We set the drive of a flat three-turn coil by prescribing the induced field amplitude $E_0$ at one point, at radius $r_0$ and height $h_0$, and scaling the whole solution to it. Each turn is represented by five coaxial filaments that share its current equally. Summing their mutual inductances with a circle of radius $r$ at height $h$ gives the flux per ampere, $M(r,h)$. The emf amplitude around any circle is then

$$\mathcal E(r,h)=2\pi r_0E_0\,\frac{M(r,h)}{M(r_0,h_0)} .$$

Figure 1 shows the result without plasma currents, for a hold just below the window.

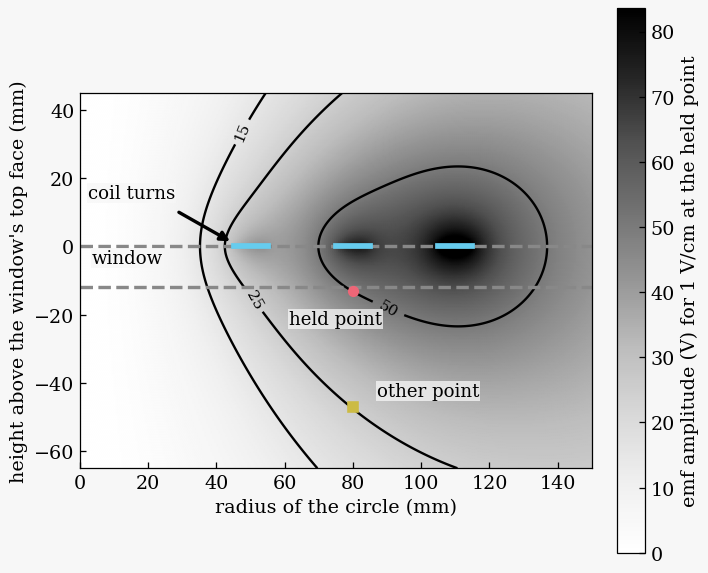

**Figure 1.** Calculated emf amplitude around coaxial circles, scaled to an induced field of 1 V/cm (peak) at the held point (red disc). Each position in the map stands for one circle, given by its radius and its height above the window's top face. Blue bars: coil turns in cross-section; dashed lines: window faces; black contours: emf in volts. The yellow square marks an alternative hold at the same radius. Plasma currents are omitted.

The choice of hold sets the scale of the map but leaves its shape unchanged. The two markers share a radius, so their fields stand in the same ratio as the labels of the contours on which they lie. Moving the 1 V/cm condition down to the square multiplies every emf by that ratio, and with it the coil voltage, which rises from 208 V to about 420 V. Moving the hold sideways brings in the circumference as well. Followed outward at constant height, the contour through the disc is met again near $r=130$ mm. The emf there is the same, but it is spread over a longer circle, so the field is only about $80/130\approx0.6$ V/cm. Restoring 1 V/cm at this outer point would take about 340 V. Equal-emf contours are therefore not equal-field contours, and a hold must be specified by its radius as well as its depth.

Frequency is absent from the scaled map. The hold fixes the product of angular frequency and coil current, so going from 13.56 to 2 MHz raises the current 6.8-fold while every contour, and the coil voltage, stays in place. Plasma currents would alter the shape of the map. With electron collisions, that shape would also depend on the ratio of collision frequency to angular frequency, and the map would have to be recomputed for each drive frequency.